Two electrons of opposite spin on two sites, hopping energy $t$, mean-field repulsion. I guess the occupation difference $m$, build the potential from it, diagonalize once, and never iterate. B is the sum of the occupied orbital energies. C is B minus $\tfrac12Km^2$, which corrects the double-counted repulsion using the guess. A is the full energy of the orbitals that come out.

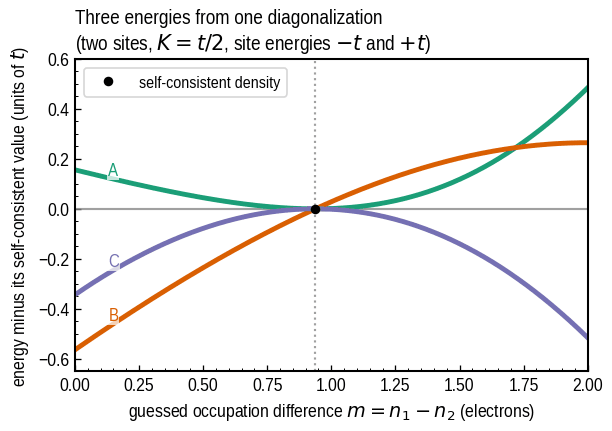

B climbs straight through the black dot, where A and C lie flat. But what catches my eye is the right edge: B has stopped climbing there. Why at $m=2$?

The guess enters B only through the potential, $+Km$ on site 1 and $-Km$ on site 2. First-order perturbation theory then gives B the slope $Km_\text{out}$, where $m_\text{out}$ is the occupation difference of the new orbitals. A level curve means $m_\text{out}=0$. That makes sense: with both electrons guessed on site 1, its energy becomes $-t+\tfrac t2\cdot 2=0$. Site 2 also lands at zero, so the electrons spread evenly.

Can the other two curves confirm it? A takes the repulsion at the output density, while C extends it in a straight line from the guess. The repulsion is quadratic in $m$, so they differ by exactly

$$A-C=\tfrac12K(m_\text{out}-m)^2 .$$

For $m=2$ and $m_\text{out}=0$ this is $\tfrac12\cdot\tfrac t2\cdot4=t$. I measure from purple up to teal at the right edge, and it fits.

Now backwards, at the left edge. There I read A at about $0.16\,t$ and C at about $-0.34\,t$, a gap of $0.50\,t$. So $(m_\text{out}-0)^2=0.50/0.25=2$, and $m_\text{out}\approx1.4$, positive because site 1 is the lower one. Direct check: with no repulsion in the potential the levels are $\pm\sqrt2\,t$, and the occupation difference is $2/\sqrt2=1.41$. Good. Two energies have told me how far the density moved.

This also shows what the mixing setting does in a self-consistency loop. Suppose I pass the whole output on as the next guess:

- from 2 I go to 0
- from 0 I go to 1.4

Both steps jump across the dotted line. If I mix guess and output half and half instead, the next guesses are 1.0 and 0.7. Find those two on the axis: each is much nearer the dotted line than the full step from the same start. The repulsion makes the density overreact, and mixing holds it back.

For tomorrow's loop: mixing at one half, and print A − C at every step. With this positive $K$, it reaches zero only when the density reproduces itself.